# How a hot cathode answers to temperature, field and work function

Dear colleague,

Your CeB$_6$ crystal runs at 1750 K, and you ask what its emission does when one condition is changed. The Richardson-Schottky law gives both the sign and the size of each answer. I assume a work function of 2.6 eV and set the surface field to 0.01 V/nm. The numbers below therefore belong to a model cathode of this kind.

The five questions are these:

1. The cathode is cooled by 50 K. What happens to the current density?
2. The field is quadrupled instead. What happens now?
3. The work function rises by an assumed 0.1 eV instead. What happens now?
4. After that rise, which field restores the original current density?
5. With the original work function and a quadrupled field, how far can the cathode be cooled at unchanged current density?

## The law we shall use

**Conventions.** The elementary charge is $e>0$, and $F>0$ is the magnitude of a field that pulls electrons away from the surface. The work function $W$ is the energy from the Fermi level to the vacuum level at zero field. $J$ is the magnitude of the emitted current density, $m$ the free-electron mass and $k$ Boltzmann's constant.

**Premises.** The surface is flat and acts on an outside electron as a perfect conductor. The cathode is in thermal equilibrium at temperature $T$. Electrons pass the barrier if their normal motion carries them over its top, and are turned back otherwise. No electrons arrive from outside, the emitted charge leaves $F$ unchanged, and $W$ depends on neither $T$ nor $F$.

**The barrier.** An electron at distance $x$ is attracted by its image at distance $2x$ with the force $e^2/(16\pi\varepsilon_0x^2)$. Measured from the Fermi level, its potential energy is

$$V(x)=W-\frac{e^2}{16\pi\varepsilon_0x}-eFx .$$

Setting $V'(x)=0$ gives $x_m=\sqrt{e/(16\pi\varepsilon_0F)}$, and $V''(x_m)<0$ makes this a maximum. The two subtracted terms are equal there, so the top lies below $W$ by

$$\Delta=2eFx_m=\sqrt{\frac{e^3F}{4\pi\varepsilon_0}},\qquad \Phi=W-\Delta .$$

For the model cathode, the top sits 6.00 nm outside the surface, $\Delta$ is 0.120 eV, and the remaining barrier $\Phi$ is 2.48 eV.

**The current.** In the plane $x=x_m$, an electron of momentum $\mathbf p$ has energy $\Phi+p^2/2m$ above the Fermi level. Every trajectory with $p_x>0$ leads back to the cathode, and by Liouville's theorem it keeps the cathode's Fermi occupation $f$. With two spin states,

$$J=\frac{2e}{h^3}\int_{p_x>0}\frac{p_x}{m}\,f\!\left(\Phi+\frac{p^2}{2m}\right)d^3p .$$

Write $u$ for the energy above the Fermi level divided by $kT$. Then $f=1/(e^u+1)$ lies between $e^{-u}(1-e^{-u})$ and $e^{-u}$. Since $u\ge\Phi/kT$, replacing $f$ by $e^{-u}$ changes $J$ by a relative amount below $e^{-\Phi/kT}$, which is 7.2 × 10⁻⁸ here. The two transverse momentum integrals then give $2\pi mkT$, and the normal one gives $kT$. Hence

$$J=AT^2\exp\!\left(-\frac{W-\sqrt{e^3F/(4\pi\varepsilon_0)}}{kT}\right),\qquad A=\frac{4\pi mek^2}{h^3}.$$

The constant $A$ is 120.2 A cm$^{-2}$ K$^{-2}$, and the starting current density $J_0$ is 26.5 A/cm$^2$.

At the starting temperature $kT$ is 0.151 eV. A barrier change equal to $kT$ changes the current by a factor $e^{1}$, the base of natural logarithms. Below, the subscript 0 marks starting values.

## 1. Cooling the cathode

**Reasoning.** The current must fall, because cooling reduces both $T^2$ and the exponential. For the size, take the logarithmic slope

$$S(T)=\frac{d\ln J}{dT}=\frac1T\left(2+\frac{\Phi}{kT}\right).$$

At the start, the bracket equals 18.4. This number converts a small relative change of temperature into a relative change of current. The slope grows as the cathode cools, so with $T_1=T_0-\delta T$ the loss is enclosed:

$$S(T_0)\,\delta T<\ln\frac{J_0}{J_1}<S(T_1)\,\delta T .$$

The two bounds are 0.527 and 0.557. The surviving fraction of the current must therefore lie between 0.573 and 0.590.

**Calculation.** The law gives

$$\frac{J_1}{J_0}=\left(\frac{T_1}{T_0}\right)^2\exp\!\left[-\frac{\Phi}{k}\left(\frac1{T_1}-\frac1{T_0}\right)\right].$$

At 1700 K the ratio is 0.582, inside the predicted interval. The factor $T^2$ contributes 0.944 and the exponential 0.617. The larger part of the loss comes from the exponential.

## 2. Quadrupling the field

**Reasoning.** The current must rise, because a stronger field lowers the barrier. The lowering follows the square root of $F$, so four times the field gives twice the lowering. The barrier drops by one further $\Delta_0$. Since $\Delta_0$ is smaller than $kT_0$, the gain must be less than a factor $e^{1}$.

The square root also links the law's values at three fields. Going from zero field to $F_0$ lowers the barrier by $\Delta_0$, and going from $F_0$ to $4F_0$ lowers it by the same amount again. The law therefore predicts

$$\frac{J(4F_0)}{J(F_0)}=\frac{J(F_0)}{J(0)}=e^{\Delta_0/kT_0}.$$

Here $J(0)$ means the law's value at $F=0$, with the premise about emitted charge retained.

**Calculation.** At 0.04 V/nm the lowering is 0.240 eV. The current density becomes 58.8 A/cm$^2$, a gain by the factor 2.22.

## 3. Raising the work function

**Reasoning.** The current must fall, because the barrier grows by the full $\delta W$. The prefactor contains no work function, so the loss is governed by $\delta W/kT_0$ alone. The rise is smaller than $kT_0$, and more than the fraction $e^{-1}$ of the current must survive. The starting values of $W$ and $F$ drop out of this ratio.

**Calculation.**

$$\frac{J_3}{J_0}=e^{-\delta W/kT_0}.$$

The ratio is 0.515, which leaves 13.7 A/cm$^2$. For this model, the rise of the work function costs more current than the cooling in question 1.

## 4. Restoring the current with the field

**Reasoning.** The field must increase. At fixed temperature, $W$ and $\Delta$ enter the law through their difference, so the current returns when the lowering has grown by $\delta W$. Quadrupling the field would add $\Delta_0$, which is larger than $\delta W$. The required field must therefore be less than four times the original one.

**Calculation.** The condition $\Delta_4=\Delta_0+\delta W$ and the relation $\Delta\propto\sqrt F$ give

$$\frac{F_4}{F_0}=\left(1+\frac{\delta W}{\Delta_0}\right)^2 .$$

The field must rise by the factor 3.36, to 0.0336 V/nm. The temperature has cancelled: within the premises, the same field repairs the same rise of the work function at any common temperature before and after the change.

## 5. Trading field for temperature

**Reasoning.** A quadrupled field raises the current, so the temperature must be lowered to bring it back. The logarithmic gain to be removed is $\Delta_0/kT_0$. With the new barrier $\Phi_5=W-2\Delta_0$, the slope at $T_0$ gives the estimate

$$\delta T_{\rm est}=T_0\,\frac{\Delta_0/kT_0}{2+\Phi_5/kT_0},$$

which is 78.9 K. The slope grows during cooling, so each further kelvin removes more of $\ln J$ than the first did. The true answer must be smaller than this estimate.

**Calculation.** Equal current densities require

$$T_5^2e^{-\Phi_5/kT_5}=T_0^2e^{-\Phi_0/kT_0}.$$

Take the positive square root and put $y=\Phi_5/(2kT_5)$. This turns the condition into

$$y\,e^y=z,\qquad z=\frac{\Phi_5}{2kT_0}\,e^{\Phi_0/2kT_0}.$$

For $y>0$ the left side increases steadily from zero, so there is one solution. It is the Lambert function $y=L(z)$, defined by $L e^L=z$, and

$$T_5=\frac{\Phi_5}{2k\,L(z)} .$$

The new temperature is 1674 K. The cathode can be cooled by 75.7 K at unchanged current density, below the estimate as predicted.

The curve for the quadrupled field crosses the level $J_0$ at $T_5$, to the left of $T_0$, where the curve for the original field crosses it. Plotted is the law's current density against temperature for $F_0$ = 0.01 V/nm and for $4F_0$, with the work function held at 2.6 eV. The horizontal distance between the two crossings is the cooling of 75.7 K that the stronger field allows.

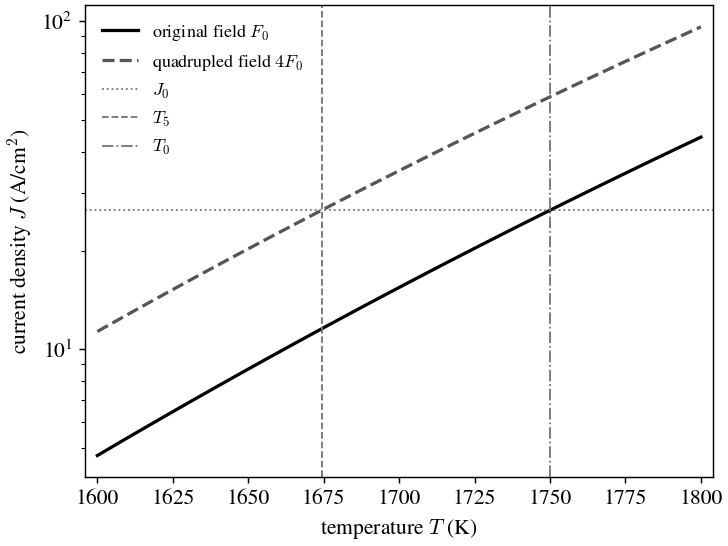

## The answers side by side

| Change from the start | Held fixed | Response |
|---|---|---|
| Temperature lowered by 50 K | $W$, $F$ | $J$ multiplied by 0.582 |
| Field quadrupled | $W$, $T$ | $J$ multiplied by 2.22 |
| Work function raised by 0.1 eV | $F$, $T$ | $J$ multiplied by 0.515 |
| Work function raised by 0.1 eV | $J$, $T$ | $F$ multiplied by 3.36 |
| Field quadrupled | $J$, $W$ | $T$ lowered by 75.7 K |

To carry these answers to another operating point, compare each barrier change with $kT$ first. That comparison fixes the current ratio at constant temperature. When the temperature itself changes, use $2+\Phi/kT$ for the first estimate, then the full ratio for the finite step.